\section{Yamaji oscillations of the interlayer resistivity}

Consider a layered metal whose Fermi surface is a weakly warped cylinder, in a magnetic field so strong that the product of cyclotron frequency and relaxation time is large at normal field. When this field is tilted away from the layer normal, the semiclassical interlayer resistivity passes through a series of maxima. Their angles are set by the product of the Fermi wavevector and the layer spacing. The derivation below starts from the semiclassical equation of motion and ends with a closed series for the conductivity, the angles of the maxima and their geometrical meaning.

\subsection{Premises and conventions}

SI units are used. The electron charge is $-e$ with $e>0$. The $z$ axis is normal to the layers, whose spacing is $c$. The following premises define the model.

\begin{itemize}
\item The band energy is that of a weakly warped cylinder,
\begin{equation}
\varepsilon(\mathbf k)=\frac{\hbar^2(k_x^2+k_y^2)}{2m}-2t\cos(k_zc),
\label{band}
\end{equation}
with in-plane mass $m$, interlayer hopping energy $t>0$ and twofold spin degeneracy.
\item The Fermi energy is $\varepsilon_F=\hbar^2k_F^2/2m$, which defines $k_F$. The temperature is zero.
\item The field is $\mathbf B=B(\sin\theta,0,\cos\theta)$ with $0\le\theta<\pi/2$. The band is isotropic in the plane, so placing $\mathbf B$ in the $xz$ plane loses no generality.
\item Electrons move semiclassically, without Landau quantisation, and relax with one constant time $\tau$.
\item Results are taken to leading order in $t$, at fixed $B$, $\theta$ and $\tau$.
\end{itemize}

Two abbreviations recur:
\begin{equation}
\gamma=k_Fc\tan\theta,\qquad \omega=\omega_{c0}\cos\theta,\qquad \omega_{c0}=\frac{eB}{m}.
\end{equation}
The first measures how far an orbit travels along $k_z$, in units of $1/c$. The second is the cyclotron frequency in the tilted field, built from its value $\omega_{c0}$ at $\theta=0$.

\subsection{Conductivity as a velocity correlation}

In the field alone, an electron obeys
\begin{equation}
\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B,\qquad \mathbf v=\frac1\hbar\nabla_{\mathbf k}\varepsilon .
\label{eom}
\end{equation}
Because $\mathbf v\cdot(\mathbf v\times\mathbf B)=0$, the energy is conserved along the orbit.

Add a weak, constant electric field $\mathbf E$ and write the distribution as $f=f_0+(-\partial f_0/\partial\varepsilon)\chi$. The equilibrium function $f_0$ depends on energy alone, so the magnetic force does not change it. The factor $-\partial f_0/\partial\varepsilon$ is likewise constant along an orbit. The stationary Boltzmann equation, kept to first order in $\mathbf E$, then becomes an equation for $\chi$ along the magnetic orbit:
\begin{equation}
\frac{d\chi}{ds}+\frac{\chi}{\tau}=-e\,\mathbf E\cdot\mathbf v .
\end{equation}
Its bounded solution collects the work done in the past, weighted by the probability of having escaped scattering:
\begin{equation}
\chi(\mathbf k)=-e\int_0^\infty ds\,e^{-s/\tau}\,\mathbf E\cdot\mathbf v(\mathbf k(-s)).
\end{equation}
Here $\mathbf k(-s)$ is the point that reaches $\mathbf k$ after a time $s$. The current density is $-2e\int d^3k\,\mathbf v(f-f_0)/(2\pi)^3$. At zero temperature $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$, and the conductivity tensor is
\begin{equation}
\sigma_{ij}=\frac{e^2}{4\pi^3}\int d^3k\,\delta(\varepsilon-\varepsilon_F)\,v_i(\mathbf k)\int_0^\infty ds\,e^{-s/\tau}v_j(\mathbf k(-s)).
\label{chambers}
\end{equation}

\subsection{Orbits on the cylinder}

The interlayer velocity follows from the band energy:
\begin{equation}
v_z=\frac{2tc}{\hbar}\sin(k_zc).
\label{vz}
\end{equation}
The component $\sigma_{zz}$ contains two factors of $v_z$, hence an explicit $t^2$. The remaining factor is bounded, because $|\sin(k_zc)|\le1$ and $e^{-s/\tau}$ is integrable. By dominated convergence, the orbits and the Fermi surface in this factor may be replaced by their limits for $t\to0$.

In that limit the in-plane velocity is $\hbar(k_x,k_y)/m$ and $v_z$ drops out of the equation of motion. The three components of \eqref{eom} are
\begin{equation}
\dot k_x=-\omega k_y,\qquad \dot k_y=\omega k_x,\qquad \dot k_z=\omega k_y\tan\theta .
\end{equation}
The first two give a circle traversed at constant angular velocity,
\begin{equation}
k_x=k_F\cos\varphi,\qquad k_y=k_F\sin\varphi,\qquad \dot\varphi=\omega .
\end{equation}
The first and third give $\dot k_z=-\dot k_x\tan\theta$. Therefore
\begin{equation}
k_z=K-k_x\tan\theta,\qquad k_zc=Kc-\gamma\cos\varphi,
\label{plane}
\end{equation}
where the constant $K$ labels the orbit. Each orbit lies in a plane perpendicular to $\mathbf B$, and $K$ is the height at which this plane cuts the $k_z$ axis.

\subsection{Averaging over orbits}

Change variables from $(k_x,k_y,k_z)$ to $(k_x,k_y,K)$. The Jacobian is one, since $K$ differs from $k_z$ by a function of $k_x$. The integrand has period $2\pi/c$ in $K$, so $K$ may run from $0$ to $2\pi/c$. In the plane, $dk_x\,dk_y=(m/\hbar^2)\,d\varepsilon\,d\varphi$, and the delta function removes the energy integral. Equation \eqref{chambers} becomes
\begin{align}
\sigma_{zz}={}&\frac{e^2m}{4\pi^3\hbar^2}\left(\frac{2tc}{\hbar}\right)^2\int_0^\infty ds\,e^{-s/\tau}\int_0^{2\pi}d\varphi\int_0^{2\pi/c}dK\notag\\
&\times\sin(Kc-\gamma\cos\varphi)\,\sin\bigl(Kc-\gamma\cos(\varphi-\omega s)\bigr).
\end{align}

\paragraph{Integral over $K$.} For any $a$ and $b$, the product formula for sines gives
\begin{equation}
\int_0^{2\pi/c}dK\,\sin(Kc-a)\sin(Kc-b)=\frac{\pi}{c}\cos(a-b),
\end{equation}
because the part that oscillates as $\cos(2Kc-a-b)$ integrates to zero.

\paragraph{Integral over $\varphi$.} The Jacobi--Anger expansion reads
\begin{equation}
e^{i\gamma\cos\varphi}=\sum_{p=-\infty}^{\infty}i^pJ_p(\gamma)e^{ip\varphi}.
\end{equation}
Multiply it by the complex conjugate series taken at $\varphi-\omega s$. Averaging over $\varphi$ retains the terms with equal index in both series, and $J_{-p}^2=J_p^2$ pairs the terms $p$ and $-p$:
\begin{equation}
\int_0^{2\pi}\frac{d\varphi}{2\pi}\cos\bigl[\gamma\cos\varphi-\gamma\cos(\varphi-\omega s)\bigr]
=J_0^2(\gamma)+2\sum_{p=1}^{\infty}J_p^2(\gamma)\cos(p\omega s).
\label{corr}
\end{equation}
At $s=0$ the left side is one, which yields the sum rule
\begin{equation}
J_0^2(\gamma)+2\sum_{p=1}^{\infty}J_p^2(\gamma)=1.
\label{sumrule}
\end{equation}

\paragraph{Integral over $s$.} The sum rule makes the series absolutely convergent, so it may be integrated term by term with
\begin{equation}
\int_0^\infty ds\,e^{-s/\tau}\cos(p\omega s)=\frac{\tau}{1+(p\omega\tau)^2}.
\end{equation}

Collecting the factors gives the interlayer conductivity:
\begin{equation}
\boxed{\frac{\sigma_{zz}(\theta)}{\sigma_0}=J_0^2(k_Fc\tan\theta)+2\sum_{p=1}^{\infty}\frac{J_p^2(k_Fc\tan\theta)}{1+(p\,\omega_{c0}\tau\cos\theta)^2}}
\label{main}
\end{equation}
with the prefactor
\begin{equation}
\sigma_0=\frac{2e^2m\,t^2c\,\tau}{\pi\hbar^4}.
\label{sigma0}
\end{equation}
For $B=0$ the sum rule \eqref{sumrule} turns the right side of \eqref{main} into one, so $\sigma_0$ is the zero-field conductivity. The same value holds at $\theta=0$ for any $B$, since $J_0(0)=1$ and $J_p(0)=0$ for $p\ge1$.

\subsection{From conductivity to resistivity}

A measurement with current along $z$ determines $\rho_{zz}$, the $zz$ element of the inverse conductivity tensor. Let $\parallel$ denote the two in-plane directions. Block inversion gives
\begin{equation}
\rho_{zz}=\frac{1}{\sigma_{zz}-\sigma_{z\parallel}\,\sigma_{\parallel\parallel}^{-1}\,\sigma_{\parallel z}} .
\end{equation}
The mixed elements contain one factor $v_z$, and thus one explicit factor $t$. In the limit $t\to0$ its coefficient is an integral of $\sin(Kc-\gamma\cos\varphi)$, or of the same function at an earlier phase, times an in-plane velocity independent of $K$. The integral over a period of $K$ vanishes. The mixed elements therefore go to zero faster than $t$, and their product goes to zero faster than $t^2$.

The in-plane block tends to the two-dimensional Drude tensor per layer divided by $c$. Its determinant is $\sigma_D^2/(1+\omega^2\tau^2)$, where $\sigma_D$ is the in-plane conductivity at zero field. The determinant is nonzero, so the inverse block stays finite. Since $\sigma_{zz}$ is proportional to $t^2$, the leading order is
\begin{equation}
\frac{\rho_{zz}(\theta)}{\rho_0}=\frac{\sigma_0}{\sigma_{zz}(\theta)},\qquad \rho_0=\frac1{\sigma_0}.
\end{equation}

\subsection{Angles and heights of the maxima}

Set $\eta=1/(\omega_{c0}\tau)^2$ and write \eqref{main} as
\begin{equation}
\frac{\sigma_{zz}}{\sigma_0}=J_0^2(\gamma)+\eta\,G(\theta,\eta),\qquad
G=2\sum_{p=1}^{\infty}\frac{J_p^2(\gamma)}{\eta+p^2\cos^2\theta}.
\end{equation}
For $\eta\to0$ the conductivity tends to $\sigma_0J_0^2(\gamma)$. This function has minima of value zero at the Yamaji angles $\theta_n$, defined by
\begin{equation}
k_Fc\tan\theta_n=j_{0,n},\qquad J_0(j_{0,n})=0,\qquad n=1,2,\dots
\label{yamaji}
\end{equation}

At such a zero $J_0'=-J_1\ne0$, because the positive zeros of $J_0$ are simple. The second derivative of $J_0^2(\gamma)$ with respect to $\theta$ is then $2J_1^2(j_{0,n})(d\gamma/d\theta)^2>0$. As $G$ is smooth near $\eta=0$ for $\theta<\pi/2$, the implicit function theorem continues each minimum to small $\eta$ and shifts it by an amount of order $\eta$. Each conductivity minimum is a resistivity maximum. For fixed $n$, the maxima thus approach $\theta_n$ as $\omega_{c0}\tau\to\infty$.

For large $n$ the zeros follow from the asymptotic form
\begin{equation}
J_0(x)=\sqrt{\frac{2}{\pi x}}\left[\cos\!\left(x-\frac\pi4\right)+\frac{1}{8x}\sin\!\left(x-\frac\pi4\right)+O(x^{-2})\right].
\end{equation}
The cosine vanishes at $\beta_n=\pi(n-\tfrac14)$. Put $x=\beta_n+\delta$ and expand to first order in $\delta$. The bracket is proportional to $-\delta+1/(8\beta_n)$, hence
\begin{equation}
k_Fc\tan\theta_n\simeq\pi\left(n-\frac14\right)+\frac{1}{8\pi(n-\frac14)} .
\label{asym}
\end{equation}
The leading term gives the Yamaji rule $k_Fc\tan\theta_n\simeq\pi(n-\tfrac14)$. Successive values of $\tan\theta_n$ approach the spacing $\pi/(k_Fc)$, so a plot of $\tan\theta_n$ against $n$ yields $k_F$ when $c$ is known.

The height of a maximum follows by inserting $\theta_n$ into \eqref{main}. The first term vanishes, and for large $\omega_{c0}\tau$ the one in each denominator drops out:
\begin{equation}
\frac{\rho_{zz}(\theta_n)}{\rho_0}\simeq\frac{(\omega_{c0}\tau\cos\theta_n)^2}{S(j_{0,n})},\qquad S(x)=2\sum_{p=1}^{\infty}\frac{J_p^2(x)}{p^2}.
\label{height}
\end{equation}
At a Yamaji angle the resistivity grows as $B^2$. At a fixed angle with $J_0(\gamma)\ne0$ it saturates at $\rho_0/J_0^2(\gamma)$.

\subsection{Why these angles: equal cross-sections}

The same angles can be found from the shape of the Fermi surface. Cut it with the plane \eqref{plane} and project the cut onto the $k_xk_y$ plane. With $k(\varphi)$ as the radius of the projected curve, the condition $\varepsilon=\varepsilon_F$ gives to first order in $t$
\begin{equation}
k^2(\varphi)=k_F^2+\frac{4mt}{\hbar^2}\cos(Kc-\gamma\cos\varphi).
\end{equation}
The projected area is $\frac12\int_0^{2\pi}k^2d\varphi$. The area in the tilted plane is larger by $1/\cos\theta$. Using
\begin{equation}
\int_0^{2\pi}d\varphi\,\cos(Kc-\gamma\cos\varphi)=2\pi J_0(\gamma)\cos(Kc),
\end{equation}
one obtains
\begin{equation}
A(K)=\frac{1}{\cos\theta}\left[\pi k_F^2+\frac{4\pi mt}{\hbar^2}J_0(\gamma)\cos(Kc)\right].
\label{area}
\end{equation}
At $\theta=\theta_n$ the second term vanishes, and all cross-sections have equal area to first order in $t$.

To connect the area with transport, average \eqref{vz} over one orbit and compare with the derivative of \eqref{area}:
\begin{equation}
\langle v_z\rangle=\frac{2tc}{\hbar}J_0(\gamma)\sin(Kc)=-\frac{\hbar\cos\theta}{2\pi m}\frac{dA}{dK}.
\end{equation}
Equal areas mean zero mean interlayer velocity on every orbit, to first order in $t$. For $\omega\tau\to\infty$ an electron completes many orbits between collisions, and this mean velocity controls $\sigma_{zz}$. Its square, averaged over $K$, supplies the term $J_0^2(\gamma)$ in \eqref{main}.

\subsection{Numerical illustration}

Consider a model layered metal standing in for PdCoO$_2$ in an interlayer resistance measurement. The model has an assumed Fermi wavevector of 10 nm$^{-1}$, an assumed layer spacing of 0.6 nm, an assumed mass of 1.5 electron masses, an assumed relaxation time of 5 ps and an assumed hopping energy of 10 meV. The field is 14 T. All results below are those of this model at leading order in $t$, not properties of PdCoO$_2$.

The two numbers that fix the angular curve are $k_Fc=$ 6 and $\omega_{c0}\tau=$ 8.21. Equation \eqref{sigma0} gives a zero-field resistivity $\rho_0$ of 719 n$\Omega\,$m. The table compares the Yamaji angles $\theta_n$ from \eqref{yamaji} with the angles $\theta_{\max}$ at which the full series \eqref{main}, summed to $p=25$, has its minima.

\begin{center}
\begin{tabular}{cccccc}
$n$ & $\pi(n-\frac14)$ & $j_{0,n}$ & $\theta_n$ (deg) & $\theta_{\max}$ (deg) & $\rho_{zz}(\theta_{\max})/\rho_0$\\
\hline
1 & 2.356 & 2.405 & 21.84 & 21.92 & 92.0\\
2 & 5.498 & 5.520 & 42.61 & 42.63 & 132\\
3 & 8.639 & 8.654 & 55.26 & 55.27 & 125
\end{tabular}
\end{center}

For all three maxima, $\theta_{\max}$ agrees with $\theta_n$ to better than one part in a hundred. At the first maximum the model's interlayer resistivity is 6.62 × 10⁴ n$\Omega\,$m, which is 92.0 times its zero-field value.

The tilt angle $\theta$ is varied in the figure, which shows $\rho_{zz}/\rho_0$ from the same series at two fields below that of the table, 6 T and 3 T, with $k_Fc=$ 6, a mass of 1.5 electron masses and $\tau=$ 5 ps held fixed. At the higher field the maxima are taller and stand out more clearly, and the first one lies closer to its Yamaji angle, marked by a vertical line.

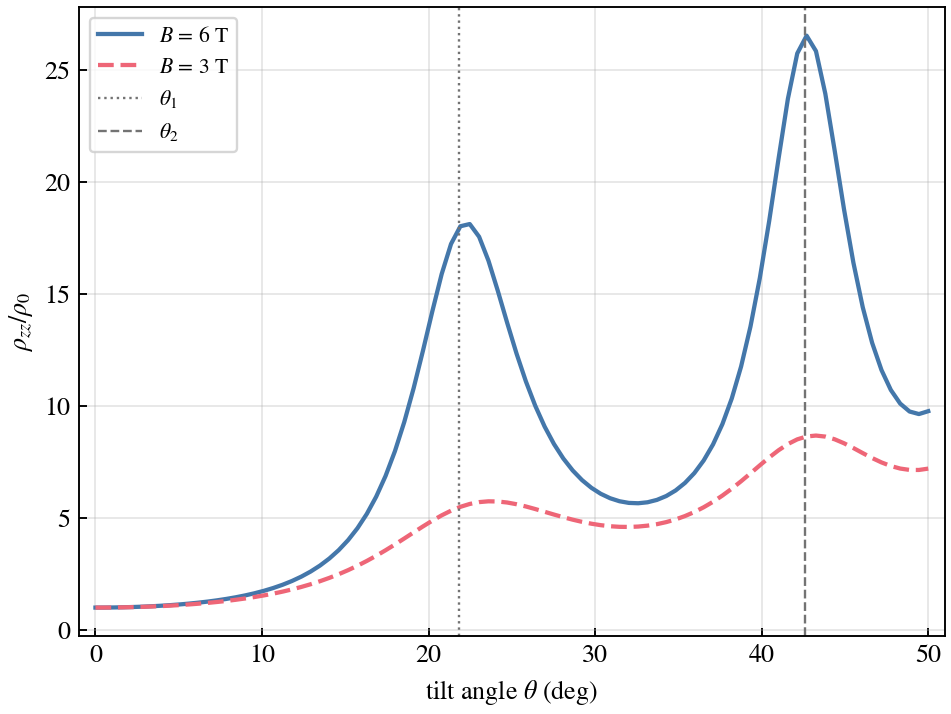

